\section{How the chromatic blur of a magnetic objective responds to a change}

A thin round magnetic objective of focal length $f=$ 40 mm focuses a parallel electron beam, accelerated through 50 kV, on a wafer. One condition is now changed at a time:
\begin{enumerate}
\item the coil current is reversed;
\item the beam voltage is raised to 100 kV and the coil current is readjusted to keep $f$;
\item the voltage is raised in the same way, but the coil current is left alone;
\item the focal length is reduced to 20 mm;
\item the electron source is brought from infinity to 160 mm in front of the lens;
\item the field is stretched along the axis at constant focal length.
\end{enumerate}
In which direction, and by how much, do the chromatic coefficient $C_c$ and the blur at the focus change? One positive integral gives $C_c$ in all six cases; the blur also depends on the convergence angle and on the fractional deviation of the squared momentum.

\subsection*{The coefficient and its sign}

The electron has charge $-e$, rest mass $m$, kinetic energy $E=eV$ and momentum $p$. The field is static and rotationally symmetric, with axial value $B(z)$, and the electrostatic potential is constant from object to image. Rays are treated to first order in their distance $r$ from the axis and in their slope. A ray that crosses the axis, or enters parallel to it from a field-free region, has zero canonical angular momentum. Its azimuthal velocity therefore obeys $\dot\varphi=eB/(2\gamma m)$, where $\gamma$ is the constant Lorentz factor. The radial equation of motion becomes
\begin{equation}
\gamma m\ddot r=\gamma m r\dot\varphi^2-e r\dot\varphi B=-\frac{e^2B^2}{4\gamma m}\,r .
\end{equation}
To this order $\ddot r=v^2r''$, where $v$ is the speed and a prime denotes $d/dz$. With $p=\gamma mv$,
\begin{equation}
r''+k\,r=0,\qquad k(z)=\frac{e^2B^2}{4p^2}=\frac{eB^2}{8mV^*},\qquad V^*=V\left(1+\frac{eV}{2mc^2}\right).
\label{eq:ray}
\end{equation}
Here $r$ is measured in a meridional plane that rotates with the electron, and it changes sign when the ray crosses the axis.

Let $h(z)$ be the solution that leaves the axial object point and meets the axis at the image plane $z_i$ with slope $h'(z_i)=-1$. For a distant object it enters parallel to the axis. A beam electron with convergence angle $\alpha$ follows $\alpha h$. A second electron starts on the same ray with its squared momentum larger by the fraction $\kappa=\delta(p^2)/p^2$. Since $k\propto p^{-2}$, its focusing strength is $k(1-\kappa)$ to first order. Write its ray as $\alpha(h+\kappa w)$. The terms linear in $\kappa$ give
\begin{equation}
w''+k\,w=k\,h ,
\end{equation}
with $w=w'=0$ at the start. Multiply this equation by $h$, subtract $w(h''+kh)=0$, and integrate from the start $z_o$ to the image:
\begin{equation}
\bigl[h w'-h'w\bigr]_{z_o}^{z_i}=\int_{z_o}^{z_i}k h^2\,dz .
\end{equation}
The lower limit contributes zero. At the upper limit $h=0$ and $h'=-1$, so the left side is $w(z_i)$. The blur radius for this energy deviation is thus
\begin{equation}
\rho=C_c\,\alpha\,\kappa,\qquad C_c=\int k h^2\,dz=\frac{e}{8mV^*}\int B^2h^2\,dz .
\label{eq:cc}
\end{equation}
This fixes the convention: $C_c$ refers to the image side and multiplies $\kappa$. From $p^2c^2=E^2+2Emc^2$,
\begin{equation}
\kappa=\frac{\delta E}{E}\,g(E),\qquad g(E)=\frac{2(E+mc^2)}{E+2mc^2}=2-\frac{2mc^2}{E+2mc^2}.
\label{eq:kappa}
\end{equation}
For $E\ll mc^2$ this reduces to $\kappa=\delta E/E$ and $V^*=V$.

The integrand in (\ref{eq:cc}) is nowhere negative. It cannot vanish everywhere, because $h$ would then be a straight line, and a straight line neither leaves the axis and returns to it nor runs parallel to the axis and meets it. Hence $C_c>0$. An electron with excess energy is bent less and crosses the axis behind the image plane.

\subsection*{A rule for reasoning}

Integrating $h''=-kh$ gives the total bending of the ray,
\begin{equation}
\int k h\,dz=1+h'(z_o).
\label{eq:bend}
\end{equation}
Now read $C_c=\int h\,(kh)\,dz$ as a sum over pieces of bending $kh\,dz$, each multiplied by the height at which it occurs. The coefficient is the total bending times the bending-weighted mean height. For a distant object the total bending is one, and $C_c$ is simply that mean height.

In a thin lens $h$ is constant across the field and $1/f=\int k\,dz$. With a distant object, unit slope at the image requires the height $f$ in the lens. All the bending occurs at this height, so
\begin{equation}
C_c=f .
\label{eq:thin}
\end{equation}

For the reference state take an assumed convergence half-angle $\alpha=$ 0.005 rad and an assumed energy deviation $\delta E=$ 1 eV. Then $\kappa=$ 2.09 × 10⁻⁵, the beam radius in the lens is $a=\alpha f=$ 0.200 mm, and the blur radius is $\rho=$ 4.19 nm. In what follows $\delta E$ is held fixed, and so is $\alpha$ unless the beam radius $a$ is said to be held instead. The field is taken as proportional to the coil current.

\subsection*{Change 1: reversed coil current}

\textit{Reasoning.} A reversed field turns the electron around the axis in the opposite sense, but the bending towards the axis depends on $B^2$. Neither the height nor the amount of bending changes, so the predicted effect is zero.

\textit{Calculation.} Replacing $B$ by $-B$ leaves $k$ in (\ref{eq:ray}) unchanged, hence also $h$, $f$ and $C_c$. The coefficient stays at 40 mm and the blur at 4.19 nm. What changes sign is the image rotation $\int eB/(2p)\,dz$. Reversed polarity therefore gives no negative coefficient with which to compensate a positive one.

\subsection*{Change 2: higher voltage, focal length restored}

\textit{Reasoning.} The restored lens bends the same ray at the same height, so $C_c$ does not move. The blur falls because a fixed energy deviation is a smaller fraction of a larger energy. Doubling $E$ halves $\delta E/E$, while $g$ in (\ref{eq:kappa}) rises with $E$. The blur should fall to somewhat more than half.

\textit{Calculation.} By (\ref{eq:thin}), $C_c=$ 40 mm as before. The ratio of the blurs is
\begin{equation}
\frac{\rho_2}{\rho}=\frac{E}{E_2}\,\frac{g(E_2)}{g(E)} ,
\end{equation}
where the subscript 2 marks the higher voltage. Its value is 0.520, and the blur becomes 2.18 nm. Constant $f$ requires $B\propto p$, so the coil current must be multiplied by $p_2/p=$ 1.45.

\subsection*{Change 3: higher voltage, coil current left alone}

\textit{Reasoning.} The stiffer beam is bent less, the focus moves away from the lens, and $C_c=f$ grows with it. Since $f\propto p^2\propto E(E+2mc^2)$, doubling $E$ more than doubles $C_c$. It is tempting to expect a larger blur. If the beam radius $a$ in the lens is held, however, the convergence angle becomes $a/f_2$, and
\begin{equation}
\rho=C_c\,\alpha\,\kappa=f_2\,\frac{a}{f_2}\,\kappa_2=a\,\kappa_2 .
\label{eq:aper}
\end{equation}
The focal length cancels. At the new focus the blur should fall exactly as in change 2.

\textit{Calculation.} The focal length and $C_c$ are multiplied by $V_2^*/V^*=$ 2.09 and reach 83.7 mm. The convergence angle falls to 0.00239 rad. Their product with $\kappa_2$ is 2.18 nm, equal to the result of change 2.

This value belongs to a wafer moved to the new focus. In the old plane the beam has the radius $a(1-f/f_2)=$ 0.104 mm, which exceeds the chromatic blur. The same expression also checks the coefficient. For a small deviation $f_2=f(1+\kappa)$, and the disc radius becomes $a\kappa=f\alpha\kappa$ to first order, as (\ref{eq:cc}) and (\ref{eq:thin}) demand.

\subsection*{Change 4: shorter focal length}

\textit{Reasoning.} To arrive with the same slope from a nearer lens, a ray must pass through it closer to the axis. Halving $f$ halves the height of bending and with it $C_c$. The blur then depends on what is held. At fixed $\alpha$ it halves. At fixed $a$ the angle doubles, and (\ref{eq:aper}) predicts no change.

\textit{Calculation.} The new coefficient is 20 mm. With $\alpha$ held, the blur is 2.09 nm. With $a$ held, the angle is 0.0100 rad and the blur is 4.19 nm. Since $1/f\propto B^2$, the coil current rises by the factor 1.41.

\subsection*{Change 5: source at a finite distance}

\textit{Reasoning.} Let the source lie at distance $s$ before the lens and the image at distance $b$ behind it. A ray with unit slope at the image has height $b$ in the lens and arrives there with slope $b/s$. The lens must first remove this divergence and then supply the convergence, so the total bending rises from 1 to $1+b/s$. If the wafer stays in place, the height of bending is unchanged. The coefficient must increase by the fraction $b/s$.

\textit{Calculation.} Height times total bending gives
\begin{equation}
C_c=b\left(1+\frac{b}{s}\right)=\frac{b^2}{f_s},\qquad \frac1{f_s}=\frac1s+\frac1b ,
\label{eq:finite}
\end{equation}
where $f_s$ is the focal length needed for this image distance. With $b=$ 40 mm and $s=$ 160 mm, the lens must be strengthened to $f_s=$ 32 mm. The coefficient rises to 50 mm and the blur to 5.23 nm.

If the coil current is held instead, the lens keeps its original focal length and the image recedes to $b=sf/(s-f)=$ 53.3 mm. Height and total bending now both increase. Equation (\ref{eq:finite}) gives $C_c=$ 71.1 mm, a larger rise than with the wafer fixed. At the same $\alpha$ the blur in the new image plane is 7.44 nm.

\subsection*{Change 6: field stretched along the axis}

\textit{Reasoning.} The source is again distant, and the thin field is replaced by an assumed uniform field of length $L=$ 20 mm, zero outside. The focal length is the entrance height divided by the exit slope, so a ray with unit exit slope still enters at height $f$. It then sinks while it is being bent. The total bending remains one, but its mean height is below $f$, and $C_c$ must decrease.

The size follows from a parabola. To leading order in $L/f$ the bending is spread evenly over the field, with $kL=1/f$. The ray has dropped by $fkz^2/2$ at depth $z$, and the mean drop is $fkL^2/6=L/6$. Hence
\begin{equation}
C_c\simeq f-\frac{L}{6} .
\label{eq:estimate}
\end{equation}
The predicted decrease is 3.33 mm.

\textit{Calculation.} Inside the field $h=f\cos(\sqrt{k}\,z)$. Put $\theta=\sqrt{k}\,L$, with $0<\theta<\pi/2$ so that the ray leaves the field before it crosses the axis. Unit exit slope requires $f\sqrt{k}\sin\theta=1$, so
\begin{equation}
\theta\sin\theta=\frac{L}{f},\qquad
C_c=k f^2\int_0^L\cos^2(\sqrt{k}\,z)\,dz=f\,\frac{\theta+\sin\theta\cos\theta}{2\sin\theta} .
\label{eq:thick}
\end{equation}
The solution is $\theta=$ 0.741, which corresponds to a field of 57.2 mT. The coefficient is 36.7 mm, a decrease of 3.29 mm, in line with the estimate. The blur falls to 3.84 nm at a wafer placed $f\cos\theta=$ 29.5 mm behind the exit of the field. Stretching the field lowers the coefficient, but the mean height remains between $f\cos\theta$ and $f$ and is therefore positive.

Change 6, the stretching of the field at constant focal length, is plotted here as $C_c$ against the length $L$ of the uniform field, with $f=$ 40 mm held fixed. The full result (\ref{eq:thick}) falls steadily as the field lengthens, and at $L=$ 20 mm the estimate (\ref{eq:estimate}) almost coincides with it. For longer fields the estimate drops visibly below the full result and so exaggerates the decrease.

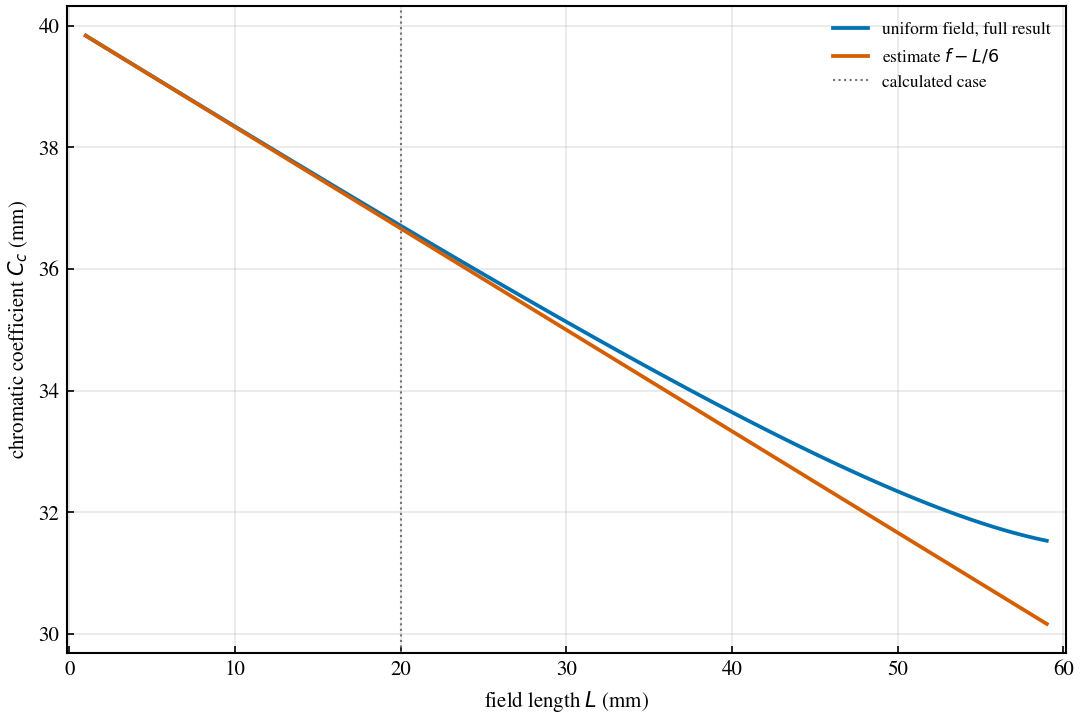

\subsection*{The responses together}

\begin{center}
\begin{tabular}{lcc}
Condition & $C_c$ (mm) & $\rho$ (nm)\\
\hline
Reference & 40 & 4.19\\
1. Current reversed & 40 & 4.19\\
2. Higher $V$, $f$ and $\alpha$ held & 40 & 2.18\\
3. Higher $V$, current and $a$ held & 83.7 & 2.18\\
4. Shorter $f$, $\alpha$ held & 20 & 2.09\\
4. Shorter $f$, $a$ held & 20 & 4.19\\
5. Near source, wafer and $\alpha$ held & 50 & 5.23\\
5. Near source, current and $\alpha$ held & 71.1 & 7.44\\
6. Stretched field, $f$ and $\alpha$ held & 36.7 & 3.84
\end{tabular}
\end{center}

Each response follows from three questions: how much the ray is bent, at what height it is bent, and what fraction of $p^2$ the energy deviation represents. The first two determine $C_c$, and the third converts it into blur at a given angle. Changes 3 and 4 show that $C_c$ and $\rho$ need not move together, because a held beam radius ties $\alpha$ to the focal length.